# Appendix: Capillary dissolution time of an oxide-free void

A void in a crystal carries surface energy, which it can lower by emitting vacancies. This appendix derives the time in which a spherical void with a bare wall vanishes by this process when the vacancy concentration far from it is held at equilibrium. It then bounds the error of the small-curvature form of the result and evaluates it for a model silicon wafer annealed in argon.

## A.1 Premises and conventions

The void has radius $R(t)$, with $R(0)=R_0$. The distance from its centre is $r$, and currents are counted positive outward. The absolute temperature is $T$, Boltzmann's constant is $k$, the free energy per unit area of the void wall is $\gamma$, and the atomic volume is $\Omega$. The vacancy concentration $C$ is a number per unit volume, so that the fraction of vacant sites is $\Omega C$. Its value in equilibrium with a flat free surface is $C_{\rm eq}$.

- **P1, crystal.** The crystal is an isothermal, isotropic and rigid continuum. Each lattice site, occupied or vacant, takes up the volume $\Omega$, and elastic energy is left out.
- **P2, void.** The void is a sphere that contains no gas and has no oxide on its wall. The surface energy $\gamma$ does not depend on $R$.
- **P3, defects.** Vacancies are the sole mobile defects. They are dilute, $\Omega C\ll1$, obey Fick's law with a constant diffusivity $D_V$, and are neither created nor destroyed in the bulk.
- **P4, wall.** The bare wall is in local equilibrium with the vacancies in the adjoining crystal.
- **P5, far field.** The void is alone in an infinite crystal, and $C$ tends to $C_\infty=C_{\rm eq}$ at large $r$. This represents a wafer whose flat outer surface lies many void radii away and fixes the concentration. The surrounding argon is inert: it forms no film, injects no defects and does not enter the void. Its pressure $P$ is set to zero.
- **P6, stationary field.** At each instant the concentration field is the steady field that belongs to the current radius.
- **P7, small curvature.** The quantity $2\gamma\Omega/(RkT)$ is much smaller than one.

Sections A.2 to A.4 use P1 to P6. Premise P7 enters in Section A.5 and is removed again in Section A.6. Section A.7 relaxes P3, P4 and P5 in turn.

## A.2 Vacancy concentration at the wall

Consider $n$ vacancies distributed over $N$ sites in a uniform region of the crystal. Let $g_f$ be the free energy of forming one vacancy at a flat surface at zero pressure, without the entropy of mixing. The number of arrangements is the binomial coefficient $\binom{N}{n}$. For $1\ll n\ll N$, Stirling's formula gives the free energy

$$G_V=ng_f-kT\ln\binom{N}{n}\simeq ng_f+nkT\left(\ln\frac{n}{N}-1\right).$$

Differentiating with respect to $n$ and using $n/N=\Omega C$ gives the chemical potential of a vacancy,

$$\mu(C)=g_f+kT\ln(\Omega C). \tag{A1}$$

A surface is in equilibrium with the vacancies next to it when the emission of one more vacancy leaves the total free energy unchanged. We apply this condition to the outer surface and to the void wall, keeping $P$ for later use.

At the flat outer surface, emission moves an atom from an interior site onto the surface. The area stays the same, while the outer volume of the crystal grows by $\Omega$, which takes the work $P\Omega$. Hence

$$\mu(C_{\rm eq})+P\Omega=0. \tag{A2}$$

At the void, emission moves an atom from an interior site onto the wall. The outer volume stays the same, and the void volume $V=4\pi R^3/3$ falls by $\Omega$. The wall area $A=4\pi R^2$ changes with the volume at the rate

$$\frac{dA}{dV}=\frac{8\pi R}{4\pi R^2}=\frac{2}{R},$$

so the surface free energy changes by $-2\gamma\Omega/R$. The concentration $C_R$ in equilibrium with the wall therefore satisfies

$$\mu(C_R)-\frac{2\gamma\Omega}{R}=0. \tag{A3}$$

Subtracting (A2) from (A3) and inserting (A1) eliminates $g_f$ and yields the Gibbs–Thomson relation for a void,

$$C_R=C_{\rm eq}\exp\left[\frac{\Omega}{kT}\left(\frac{2\gamma}{R}+P\right)\right]. \tag{A4}$$

With $P=0$, as in P5, this becomes

$$C_R=C_{\rm eq}\,e^{\ell/R},\qquad \ell\equiv\frac{2\gamma\Omega}{kT}, \tag{A5}$$

which defines the capillary length $\ell$. Since $\gamma>0$, the concentration at the wall exceeds $C_{\rm eq}$ at every radius, and the excess grows as the void shrinks.

## A.3 Diffusion field and emission current

By P3 the radial vacancy flux density is $-D_V\,\partial C/\partial r$, and conservation of vacancies in the bulk requires

$$\frac{\partial C}{\partial t}=\frac{D_V}{r^2}\frac{\partial}{\partial r}\left(r^2\frac{\partial C}{\partial r}\right). \tag{A6}$$

Under P6 the left side is set to zero. Then $r^2\,\partial C/\partial r$ is independent of $r$, and a second integration shows that $C$ is a constant plus a multiple of $1/r$. The boundary values $C(R)=C_R$ from P4 and $C(\infty)=C_\infty$ fix both constants:

$$C(r)=C_\infty+(C_R-C_\infty)\frac{R}{r}. \tag{A7}$$

The number of vacancies that cross a sphere of radius $r$ per unit time is

$$Q=-4\pi r^2D_V\frac{\partial C}{\partial r}=4\pi RD_V\,(C_R-C_\infty). \tag{A8}$$

This current is the same through every sphere around the void. It is positive when $C_\infty=C_{\rm eq}$, so vacancies flow from the void to the far field.

## A.4 Motion of the wall

On a rigid lattice each outward jump of a vacancy is an inward jump of an atom, so $Q$ is also the number of atoms that reach the void per unit time. These atoms build new crystal at the wall, which holds $1/\Omega-C_R$ atoms per unit volume. With a dot for the time derivative, the balance of atoms reads

$$-4\pi R^2\dot R\left(\frac{1}{\Omega}-C_R\right)=Q.$$

In the dilute limit of P3 the bracket reduces to $1/\Omega$. Inserting (A8) then gives

$$\dot R=-\frac{\Omega Q}{4\pi R^2}=-\frac{\Omega D_V\,(C_R-C_\infty)}{R}. \tag{A9}$$

With (A5) and $C_\infty=C_{\rm eq}$, the equation of motion is

$$\dot R=-\frac{D_*}{R}\left(e^{\ell/R}-1\right),\qquad D_*\equiv\Omega D_VC_{\rm eq}. \tag{A10}$$

The coefficient $D_*$ has the dimension of a diffusivity. The right side is negative for every $R>0$, so the radius decreases monotonically and can serve as the integration variable for the elapsed time.

Premise P6 can now be checked for consistency. Hold the wall fixed at radius $R$, start from the uniform concentration $C_\infty$, and impose $C_R$ at the wall from $t=0$. The substitution $w=r(C-C_\infty)$ turns (A6) into $\partial w/\partial t=D_V\,\partial^2w/\partial r^2$ on the half-line $r>R$, with a constant value of $w$ at its end. The solution is

$$C-C_\infty=(C_R-C_\infty)\frac{R}{r}\,\operatorname{erfc}\frac{r-R}{2\sqrt{D_Vt}}.$$

Its gradient at the wall gives the steady current (A8) multiplied by $1+R/\sqrt{\pi D_Vt}$. Averaged over a time $\tau$, the relative excess over the steady current is $2R/\sqrt{\pi D_V\tau}$. The time scale on which the radius changes is $\tau=R/|\dot R|$, which by (A9) equals $R^2/[\Omega D_V(C_R-C_\infty)]$. Over this time the relative excess is

$$\delta=2\sqrt{\frac{\Omega\,(C_R-C_\infty)}{\pi}}. \tag{A11}$$

The diluteness required by P3 thus makes $\delta$ small: the field settles to (A7) before the radius has changed appreciably.

Because $C_R$ grows without bound as $R\to0$, diluteness has to be checked at the smallest radius that describes a cavity. We take this to be the radius of one vacant site, $R_1=(3\Omega/4\pi)^{1/3}$. By convention the integrals below are continued from $R_1$ to zero; Section A.6 bounds the time assigned to that interval.

## A.5 Dissolution time at small curvature

Premise P7 states that $\ell/R\ll1$. To first order $e^{\ell/R}-1=\ell/R$, and (A10) becomes

$$R^2\dot R=-D_*\ell. \tag{A12}$$

The left side is one third of the time derivative of $R^3$. Integration from $R(0)=R_0$ gives

$$R^3(t)=R_0^3-3D_*\ell\,t. \tag{A13}$$

The radius reaches zero at $t_0=R_0^3/(3D_*\ell)$. Substituting $D_*$ from (A10) and $\ell$ from (A5) gives the capillary dissolution time,

$$\boxed{\,t_0=\frac{kT\,R_0^3}{6\,\gamma\,\Omega^2D_VC_{\rm eq}}\,} \tag{A14}$$

and the radius follows $R=R_0(1-t/t_0)^{1/3}$.

The cubic dependence on $R_0$ can be read from the current. In (A8) the geometric factor is proportional to $R$, while under P7 the concentration excess $C_{\rm eq}\ell/R$ is proportional to $1/R$. Their product is a current independent of size,

$$Q_0=4\pi D_VC_{\rm eq}\,\ell. \tag{A15}$$

The void initially consists of $n_0=4\pi R_0^3/(3\Omega)$ vacant sites and loses them at this constant rate, so that $t_0=n_0/Q_0$, in agreement with (A14).

Doubling the radius therefore multiplies the dissolution time by eight. Conversely, an anneal of duration $t_a$ removes the voids whose initial radius is below $(3D_*\ell\,t_a)^{1/3}$. The diffusivity and the equilibrium concentration enter through their product, so a dissolution time cannot determine them separately.

## A.6 The full Gibbs–Thomson factor

As the radius falls to zero, $\ell/R$ grows without bound, so P7 fails in the final stage. To find the effect on the lifetime we return to (A10) and separate the variables. The dissolution time under P1 to P6 is

$$t_d=\frac{1}{D_*}\int_0^{R_0}\frac{R\,dR}{e^{\ell/R}-1}. \tag{A16}$$

Put $u=R/R_0$ and $\varepsilon=\ell/R_0$, and define $B(x)=x/(e^x-1)$. The integrand is $R^2B(\ell/R)/\ell$, so that

$$t_d=t_0F(\varepsilon),\qquad F(\varepsilon)=3\int_0^1u^2B\!\left(\frac{\varepsilon}{u}\right)du. \tag{A17}$$

For $x>0$ we have $e^x-1>x$, hence $0<B<1$ and $F<1$. The time (A14) is thus an upper bound on $t_d$ at every initial radius.

The argument $\varepsilon/u$ is unbounded on the interval of integration, so we need a representation of $B$ that holds for all positive $x$. The identity $B(x)+x/2=(x/2)\coth(x/2)$ and the partial-fraction expansion of the hyperbolic cotangent provide one:

$$B(x)=1-\frac{x}{2}+2\sum_{m=1}^{\infty}\frac{x^2}{x^2+4\pi^2m^2}. \tag{A18}$$

Inserted in (A17), the first two terms give $1-3\varepsilon/4$. The terms of the sum are positive and may be integrated one by one. With $a_m=\varepsilon/(2\pi m)$, each contributes

$$\int_0^1\frac{6a_m^2u^2}{u^2+a_m^2}\,du=6a_m^2-6a_m^3\arctan\frac{1}{a_m}.$$

Since $\sum_m m^{-2}=\pi^2/6$, the terms $6a_m^2$ add up to $\varepsilon^2/4$, and

$$F(\varepsilon)=1-\frac{3\varepsilon}{4}+\frac{\varepsilon^2}{4}-6\sum_{m=1}^{\infty}a_m^3\arctan\frac{1}{a_m}. \tag{A19}$$

The sum in (A18) is positive, which gives a lower bound on $F$. The sum in (A19) is also positive, which gives an upper bound:

$$1-\frac{3\varepsilon}{4}<\frac{t_d}{t_0}<1-\frac{3\varepsilon}{4}+\frac{\varepsilon^2}{4}. \tag{A20}$$

Consequently (A14) overestimates the lifetime by less than $3\varepsilon t_0/4$. For the lifetime, it is sufficient that P7 hold at the initial radius.

The weight of the final stage follows from the same formulas. Equation (A10) does not contain the time explicitly, so the time left when the radius has reached $R$ is the lifetime of a void that starts at $R$:

$$t_{\rm left}(R)=t_0\left(\frac{R}{R_0}\right)^3F\!\left(\frac{\ell}{R}\right)<t_0\left(\frac{R}{R_0}\right)^3. \tag{A21}$$

For $R_0>\ell$, the stage $R<\ell$ lasts $\varepsilon^3t_0$ under the small-curvature law and less than that under the full law. The total difference $t_0-t_d$ is of first order in $\varepsilon$. For small $\varepsilon$ it therefore accumulates mainly at radii above $\ell$, before the final stage begins. Setting $R=R_1$ in (A21) shows that the interval below the radius of one vacant site contributes less than $t_0/n_0$.

## A.7 Dependence on the remaining premises

Each case below changes the stated premises, retains the others, and uses the first-order expansion of the exponential.

### Far concentration and ambient pressure

Let $C_\infty=C_{\rm eq}(1+s)$, where $s$ is the relative supersaturation, and let $p=P\Omega/(kT)\ll1$. Expanding (A4) and inserting it in (A9) gives

$$\dot R=-\frac{D_*}{R}\left(\frac{\ell}{R}+p-s\right).$$

Define $\sigma=(s-p)/\varepsilon$. The bracket equals $(\ell/R)(1-\sigma u)$, which stays positive along the whole path if $\sigma<1$. The lifetime is then $t_0H(\sigma)$, with

$$H(\sigma)=3\int_0^1\frac{u^2\,du}{1-\sigma u}=-\frac{3}{\sigma^3}\left[\ln(1-\sigma)+\sigma+\frac{\sigma^2}{2}\right]. \tag{A22}$$

Expanding the logarithm gives $H=1+3\sigma/4+\dots$, so (A14) requires $|s-p|\ll\varepsilon$. At $P=0$, the departure $|s|$ of the far field from equilibrium has to be small compared with the capillary excess $\varepsilon$, which is itself small. For $s=0$ the parameter is $\sigma=-PR_0/(2\gamma)$, and the ambient pressure shortens the lifetime.

At $P=0$, equations (A5) and (A9) show without any expansion that the void starts to shrink if $s<e^{\varepsilon}-1$ and grows if $s$ exceeds this value.

### Wall kinetics and a reservoir at finite distance

Replace P4 by a wall that emits $\kappa(C_R-C_w)$ vacancies per unit area and time. Here $\kappa$ is a transfer velocity and $C_w$ is the actual concentration next to the wall. Let the equilibrium concentration be imposed on a concentric sphere of radius $L>R_0$. The same current passes through the wall and through the surrounding shell, so

$$C_R-C_w=\frac{Q}{4\pi R^2\kappa},\qquad C_w-C_{\rm eq}=\frac{Q}{4\pi D_V}\left(\frac1R-\frac1L\right).$$

The second relation is Fick's law integrated from $R$ to $L$. Adding the two eliminates $C_w$. With $C_R-C_{\rm eq}=C_{\rm eq}\ell/R$ and the first equality in (A9), we obtain

$$\left(R^2+\frac{D_VR}{\kappa}-\frac{R^3}{L}\right)\dot R=-D_*\ell.$$

Integration from $R_0$ to zero gives the lifetime

$$t=t_0\left(1+\frac{3D_V}{2\kappa R_0}-\frac{3R_0}{4L}\right). \tag{A23}$$

Premises P4 and P5 correspond to $\kappa\gg D_V/R_0$ and $L\gg R_0$. A wall layer that blocks the exchange of atoms corresponds to $\kappa\to0$, and the lifetime then diverges. The absence of oxide thus enters (A14) through the assumption of a fast exchange as well as through the value of $\gamma$.

### Self-interstitials

Admit self-interstitials with concentration $C_I$, diffusivity $D_I$ and equilibrium concentration $C_I^{\rm eq}$, in equilibrium both with the wall and with the far surface. Absorbing one interstitial reduces the void volume by $\Omega$, as emitting one vacancy does. The argument of Section A.2 then gives the wall concentration $C_I^{\rm eq}e^{-\ell/R}$.

Recombination in the bulk removes the two species in equal numbers. Subtracting their steady diffusion equations therefore shows that $D_VC-D_IC_I$ satisfies Laplace's equation, and the steps of Section A.3 give the net current of atoms to the void:

$$Q=4\pi R\left[D_VC_{\rm eq}\left(e^{\ell/R}-1\right)+D_IC_I^{\rm eq}\left(1-e^{-\ell/R}\right)\right].$$

To first order in $\ell/R$ this is (A15) with $D_VC_{\rm eq}$ replaced by $D_VC_{\rm eq}+D_IC_I^{\rm eq}$. The same replacement applies in (A14), whose vacancy form requires $D_IC_I^{\rm eq}\ll D_VC_{\rm eq}$.

## A.8 Numerical illustration

Take a void of radius 50 nm in a wafer held in argon at 1200 °C, that is, at 1473.15 K. The wafer is a model silicon crystal that obeys P1 to P6, with the following assumed round parameters. All results in this section belong to this model.

| Assumed parameter | Value |
|---|---|
| Surface energy $\gamma$ | 1 J/m² |
| Atomic volume $\Omega$ | 0.02 nm³ |
| Vacancy diffusivity $D_V$ | 5 × 10⁻⁵ cm²/s |
| Equilibrium vacancy concentration $C_{\rm eq}$ | 2 × 10¹³ cm⁻³ |

The capillary length is $\ell$ = 1.97 nm, which gives $\varepsilon$ = 0.0393, and the transport coefficient is $D_*$ = 2 nm²/s. The void consists of $n_0$ = 2.62 × 10⁷ vacant sites, and the current (A15) is 2470 vacancies per second. Equation (A14) gives

**$t_0$ = 1.06 × 10⁴ s, or 2.94 h.**

Equation (A19) gives $F$ = 0.970884, between the bounds 0.970500 and 0.970887 of (A20). With the full Gibbs–Thomson factor the lifetime is $t_d$ = 2.86 h, shorter than $t_0$ by 2.9 %. The time left at successive radii follows from (A21):

| $R$ (nm) | $\ell/R$ | Time left, small curvature (s) | $F(\ell/R)$ | Time left, full factor (s) |
|---|---|---|---|---|
| 50 | 0.0393 | 1.06 × 10⁴ | 0.971 | 1.03 × 10⁴ |
| 25 | 0.0787 | 1320 | 0.943 | 1250 |
| 10 | 0.197 | 84.7 | 0.862 | 73.0 |
| 2 | 0.983 | 0.678 | 0.465 | 0.315 |

In the last row the small-curvature law overestimates the time left by more than a factor of two. The whole stage below $R=\ell$, however, takes 0.64 s under that law, and it accounts for 0.35 s of the total difference $t_0-t_d$ = 308 s.

The two lifetimes, plotted against the initial radius for the model wafer at 1200 °C, nearly coincide for $R_0\gg\ell$ and separate as $R_0$ falls toward $\ell$ = 1.97 nm, where $t_d/t_0$ = 0.46. On the logarithmic axes the small-curvature time (A14) is a straight line of slope 3, and the full result (A16) lies below it at every radius. By (A21), the same curves give the time left to a larger void once it has shrunk to the radius on the horizontal axis.

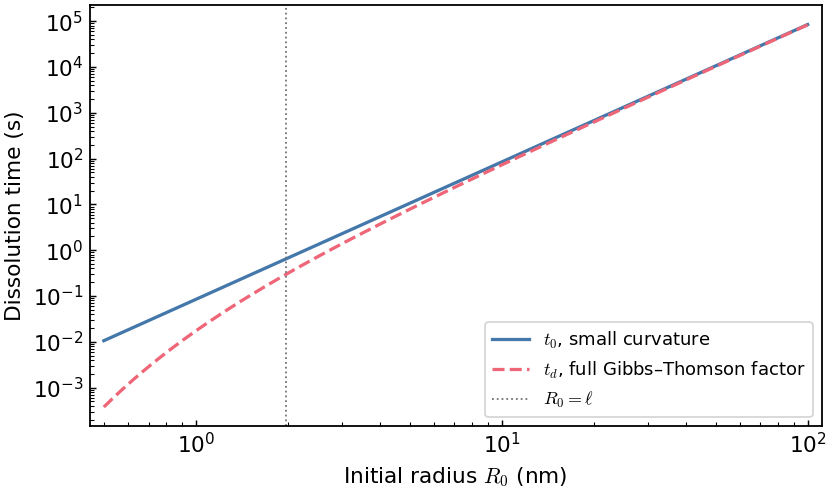

The fraction of vacant sites at the wall is 4.2 × 10⁻¹⁰ at the start and 4.7 × 10⁻⁵ at the single-site radius $R_1$ = 0.17 nm. The transient measure (A11) rises from 4.5 × 10⁻⁶ to 0.0078 between these radii. Diluteness and the stationary field are thus consistent over the whole path.

An assumed argon pressure of 100 kPa gives $\sigma$ = −0.0025 and, by (A22), shortens the small-curvature lifetime by 0.19 %. By (A23) with $L\to\infty$, a finite transfer velocity would double that lifetime at $\kappa$ = 0.15 m/s. A far-field supersaturation of 1 % lengthens it from 2.94 h to 3.65 h, and an equal undersaturation shortens it to 2.48 h. At a supersaturation above 4.01 % the void grows instead of dissolving.